# Root-sum-square figure budget for a many-surface lens

A projection lens with $N$ surfaces adds $N$ small optical path errors. When the figure errors are independent from surface to surface and have zero mean, their squares add:

$$
W_{\rm rms}=\sqrt{\sum_{i=1}^{N} c_i^2 s_i^2}.
$$

Here $s_i$ is the rms figure error of surface $i$ over the beam footprint, and $c_i$ is its path factor. At normal incidence $|c_i|$ is the index step for a refracting surface and 2 for a mirror in air. A model with two surfaces and one error shape shows the rule exactly. The general proof then carries it to a dry lens with 50 surfaces.

## Premises and conventions

- The light has the vacuum wavelength $\lambda$ = 193 nm of an ArF laser. The index of air is set to 1, and the model glass has an assumed index $n$ = 1.56.
- The height error $h_i$ is a displacement of the surface along its normal, positive in the direction of the arriving light. Its average over the footprint, the piston, is subtracted.
- The error varies slowly enough across the surface for each patch to act as a displaced plane. Path errors are taken to first order in $h_i$, along the rays of the perfect lens.
- One field point is considered. Its footprint on every surface maps onto the pupil with a uniform scale, so averages over footprint and pupil agree. An overbar denotes this average.
- Angle brackets denote the average over an ensemble of lenses built to the same specification.
- A positive wavefront error $W$ means a longer optical path.

The two averages define

$$
s_i^2=\langle\overline{h_i^2}\rangle,\qquad
W_{\rm rms}^2=\langle\overline{W^2}\rangle .
$$

Thus $W_{\rm rms}$ belongs to the ensemble. The rms wavefront error of one particular lens is $\sqrt{\overline{W^2}}$.

## From surface height to wavefront

Let a plane wave arrive from index $n_1$ at the angle $\theta_1$ to the normal and continue in index $n_2$ at $\theta_2$. With the time factor $e^{-i\omega t}$, the wavevector components along the normal are

$$
k_j=\frac{2\pi}{\lambda}\,n_j\cos\theta_j ,\qquad j=1,2.
$$

Move the interface from $z=0$ to $z=h$. The wave reaches it with the phase $k_1h$ and then gains $k_2(z-h)$ on the way to a plane $z$ behind it. Compared with the interface at $z=0$, the phase has changed by $(k_1-k_2)h$. Division by $2\pi/\lambda$ gives the change of optical path:

$$
W=c\,h,\qquad c=n_1\cos\theta_1-n_2\cos\theta_2 .
$$

For a mirror, the reflected wave gains $k_1(h-z)$ on its way back to a plane $z$ in front. The displacement therefore adds $2k_1h$, and

$$
c=2n_1\cos\theta_1 .
$$

At normal incidence the factors are:

| Surface | Path factor $c$ |
|---|---|
| air to glass | $1-n$ |
| glass to air | $n-1$ |
| mirror in air | $2$ |

The two faces of a lens element have opposite signs. The signs disappear from a sum of squares, but they matter as soon as two errors are related.

Snell's law, $n_1\sin\theta_1=n_2\sin\theta_2$, gives the first correction for a refracting surface:

$$
c=(n_1-n_2)\left(1+\frac{n_1}{2n_2}\theta_1^2+\dots\right).
$$

For light entering the model glass at 0.3 rad, the full expression for $|c|$ exceeds the index step by 2.9 percent. For a mirror at the same angle, $c$ falls below 2 by 4.5 percent. The budget below uses the normal-incidence factors.

## The smallest model: two surfaces, one shape

Take a single lens element in air. Divide its footprint into two zones of equal area, and let the error have one shape, $u=(+1,-1)$. One zone is high and the other is low by the same amount, so $\overline u=0$ and $\overline{u^2}=1$.

The two surfaces have the errors

$$
h_1=\sigma_1s_1u,\qquad h_2=\sigma_2s_2u,
$$

where $\sigma_1$ and $\sigma_2$ are independent signs, each $+1$ or $-1$ with probability $1/2$. Every surface has exactly its specified rms error. Chance decides only which zone is high.

The wavefront error is $W=Au$ with the amplitude

$$
A=c_1\sigma_1s_1+c_2\sigma_2s_2,
\qquad c_1=1-n,\quad c_2=n-1 .
$$

The rms wavefront error of one element is $|A|$. For chosen figure errors $s_1$ = 0.3 nm and $s_2$ = 0.4 nm, the four equally likely elements are:

| $\sigma_1$ | $\sigma_2$ | $A$ (nm) | rms error of this element (nm) |
|---|---|---|---|
| $+1$ | $+1$ | 0.0560 | 0.0560 |
| $+1$ | $-1$ | −0.392 | 0.392 |
| $-1$ | $+1$ | 0.392 | 0.392 |
| $-1$ | $-1$ | −0.0560 | 0.0560 |

Now square the amplitude:

$$
A^2=c_1^2s_1^2+c_2^2s_2^2+2\sigma_1\sigma_2c_1c_2s_1s_2 .
$$

The product $\sigma_1\sigma_2$ is $+1$ in two rows and $-1$ in the other two. Its average is zero, so

$$
W_{\rm rms}=\sqrt{\langle A^2\rangle}
=\sqrt{c_1^2s_1^2+c_2^2s_2^2}.
$$

The four rows give 0.280 nm, and the root-sum-square formula gives 0.280 nm. No large number of surfaces and no Gaussian distribution was needed.

None of the four elements has this rms error itself. Two lie below it and two above it. The root-sum-square value is a statement about the average square.

### What happens when the signs are related

Let the signs remain equally likely one by one, but let $\langle\sigma_1\sigma_2\rangle=r$. Then

$$
W_{\rm rms}^2=c_1^2s_1^2+c_2^2s_2^2+2r\,c_1c_2s_1s_2 .
$$

For the two faces of an element, $c_1c_2=-(n-1)^2$. If both faces are displaced the same way, $r=1$ and $W_{\rm rms}=(n-1)|s_1-s_2|$. If they are displaced in opposite ways, $r=-1$ and $W_{\rm rms}=(n-1)(s_1+s_2)$. The first case leaves the glass thickness unchanged when $s_1=s_2$, and the wavefront error vanishes.

## The general statement

For $N$ surfaces with arbitrary error shapes, the path errors add at each pupil point:

$$
W=\sum_i c_ih_i .
$$

Squaring and taking both averages gives

$$
W_{\rm rms}^2=\sum_i c_i^2s_i^2
+\sum_{i\ne j}c_ic_j\,\overline{\langle h_ih_j\rangle}.
$$

Independence turns $\langle h_ih_j\rangle$ into $\langle h_i\rangle\langle h_j\rangle$ at each pupil point. Zero ensemble mean, $\langle h_i\rangle=0$, makes this product vanish. The double sum is then zero, and the root-sum-square rule follows.

The small model and the general proof correspond term by term:

| Step | Two-surface model | General lens |
|---|---|---|
| error of a surface | $\sigma_is_iu$ | $h_i$, any shape |
| zero mean | $\langle\sigma_i\rangle=0$ | $\langle h_i\rangle=0$ at each point |
| vanishing cross term | $\langle\sigma_1\sigma_2\rangle=0$ | $\langle h_ih_j\rangle=0$ |
| result | two squares | $N$ squares |

Both conditions are needed for this argument. Suppose that polishing leaves the same mean shape on many surfaces, with independent scatter around it. The errors are then independent in the statistical sense, yet the mean contributions $c_i\langle h_i\rangle$ add with their signs, and the cross terms need not vanish.

## The budget for the dry lens

Let the wavefront budget be $W_{\rm B}$. For $N$ refracting surfaces with the same $|c|=n-1$ and the same $s$, the sum has $N$ equal terms:

$$
W_{\rm rms}=(n-1)\,s\sqrt N .
$$

The requirement $W_{\rm rms}\le W_{\rm B}$ becomes

$$
s\le\frac{W_{\rm B}}{(n-1)\sqrt N}.
$$

Choose $W_{\rm B}$ = 1.0 nm, which is 5.18 thousandths of the wavelength. For 50 surfaces of the model glass, the steps are:

1. The index step is $n-1$ = 0.560.
2. Each surface may contribute $W_{\rm B}/\sqrt N$ = 0.141 nm of rms wavefront error.
3. Division by the index step gives the figure tolerance $s$ = 0.253 nm rms.

If every contribution had the same shape and sign, the errors would add linearly. The tolerance would then be $W_{\rm B}/[(n-1)N]$ = 0.0357 nm, smaller by the factor $\sqrt N$ = 7.07.

A mirror in air that receives the same wavefront share as one of the $N$ surfaces must satisfy

$$
s_{\rm mirror}\le\frac{W_{\rm B}}{2\sqrt N},
$$

which gives 0.0707 nm. The ratio of mirror tolerance to glass tolerance is $(n-1)/2$ = 0.280.

### The cost of a small shared error

Write $x_i=c_ih_i$ for the contribution of surface $i$, with its sign included. Let all contributions have the same rms value $a$, and let every pair have the overlap

$$
\rho=\frac{\overline{\langle x_ix_j\rangle}}{a^2}\ge0,\qquad i\ne j .
$$

There are $N$ diagonal terms and $N(N-1)$ ordered pairs, so

$$
W_{\rm rms}=a\sqrt N\,\sqrt{1+(N-1)\rho}.
$$

An assumed overlap $\rho$ = 0.02 raises the error of the 50-surface lens by 41 percent. Independent scatter around a shared mean contribution of rms value $m$ produces $\rho=m^2/a^2$. This overlap therefore corresponds to a shared part of 14 percent of each contribution's rms value.

The wavefront error $W_{\rm rms}/a$, in units of the contribution of one surface, is plotted against the number of surfaces for the fixed overlaps $\rho=0$, $\rho$ = 0.02 and $\rho=1$. With few surfaces, the curve for the small overlap stays close to the root-sum-square line. With many, it turns toward the steeper slope of the linear sum, and the lens with 50 surfaces lies in the transition.

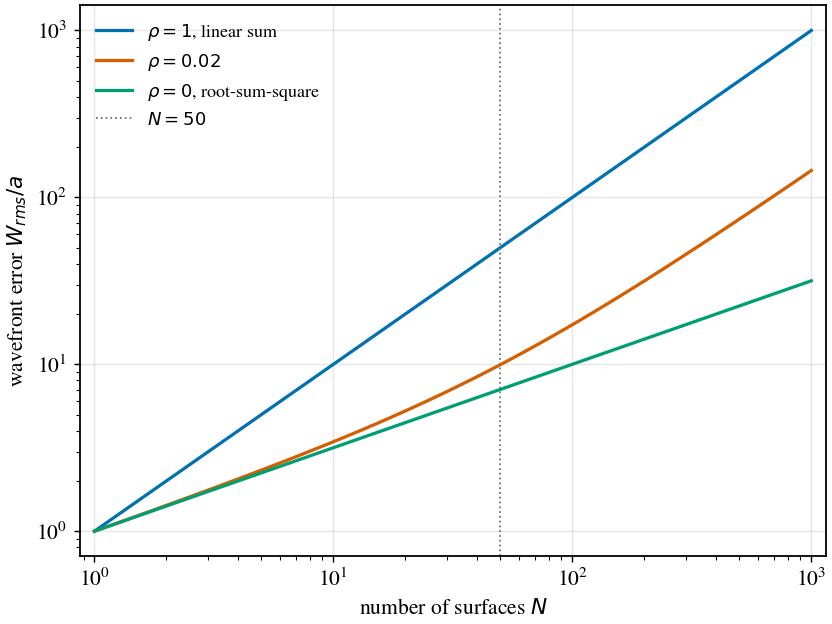

## How far one lens can lie from the budget

Extend the one-shape model to $N$ equal surfaces. Each contributes $+a$ or $-a$ with equal probability, where $a=W_{\rm B}/\sqrt N$. If $k$ contributions are positive, then

$$
A=a(2k-N),\qquad
P(k)=\frac{1}{2^N}\binom Nk .
$$

A lens exceeds the budget when $|2k-N|>\sqrt N$. For 50 surfaces this first happens on the positive side at $k$ = 29. By symmetry, the probability is twice the sum of $P(k)$ from there to $N$, which gives 32.2 percent. In this model, an ensemble that meets its budget exactly thus contains many lenses that exceed it.

Spreading the error over several shapes narrows the distribution. To see this, first calculate the spread for one shape. Write each contribution as $a\tau_i$ with $\tau_i=\pm1$:

$$
A^2=a^2\left(N+2\sum_{i<j}\tau_i\tau_j\right).
$$

The $N(N-1)/2$ pair products have zero mean, unit variance and no mutual correlation. The variance of $A^2$ is therefore $2N(N-1)a^4$. Relative to the mean $Na^2$, its standard deviation is $\sqrt{2(1-1/N)}$.

Now let each surface error consist of $M$ orthogonal shapes with equal mean squares and independent signs for every surface and shape. The value $\overline{W^2}$ is a sum of $M$ independent, equally distributed terms. Its relative standard deviation becomes

$$
\frac{\Delta(\overline{W^2})}{\langle\overline{W^2}\rangle}
=\sqrt{\frac{2}{M}\left(1-\frac1N\right)} .
$$

For 50 surfaces it is 1.40 with one shape and 0.313 with an assumed $M$ = 20 shapes. The ensemble value $W_{\rm rms}$ is the same in both cases.

## Problems with solutions

**1. Mirrors in the budget.** Replace 4 of the 50 refracting surfaces by mirrors in air. All surfaces receive the same figure tolerance $s$, and the total budget stays at 1.0 nm. Find $s$ and the mirrors' share of the squared wavefront error.

*Solution.* With $N_m$ mirrors, the sum of squares is $s^2[(N-N_m)(n-1)^2+4N_m]$. Hence

$$
s=\frac{W_{\rm B}}{\sqrt{(N-N_m)(n-1)^2+4N_m}},
$$

which gives 0.181 nm. The mirrors' share is $4N_m$ divided by the expression under the root, or 52.6 percent. They are a small part of the surface count but carry more than half of the squared error.

**2. Rotating one surface against another.** Two surfaces have the astigmatic errors $h_i=s_i\sqrt6\,\varrho^2\cos2(\varphi-\alpha_i)$ on a circular footprint of unit radius, where $\varrho$ is the radial coordinate. Find the wavefront error as a function of their orientations.

*Solution.* The average over the disk gives

$$
\overline{W^2}=c_1^2s_1^2+c_2^2s_2^2
+2c_1c_2s_1s_2\cos2(\alpha_1-\alpha_2).
$$

With independent, uniformly distributed orientations, the cosine averages to zero and the root-sum-square rule returns. For the two faces of the element treated above, equal orientations give 0.0560 nm, and a relative rotation of $\pi/2$ gives 0.392 nm. At $\pi/4$ the result is the root-sum-square value, 0.280 nm. A known orientation can thus be used for compensation, whereas a random one enters the budget through its square.

**3. A margin for individual lenses.** In the one-shape model with 50 surfaces, halve the figure error of every surface but keep the limit $W_{\rm B}$. What fraction of the lenses now exceeds the limit?

*Solution.* The condition becomes $|2k-N|>2\sqrt N$, which is first met on the positive side at $k$ = 33. Twice the sum of $P(k)$ from there to $N$ is 3.28 percent. The halved figure tolerance is 0.126 nm rms.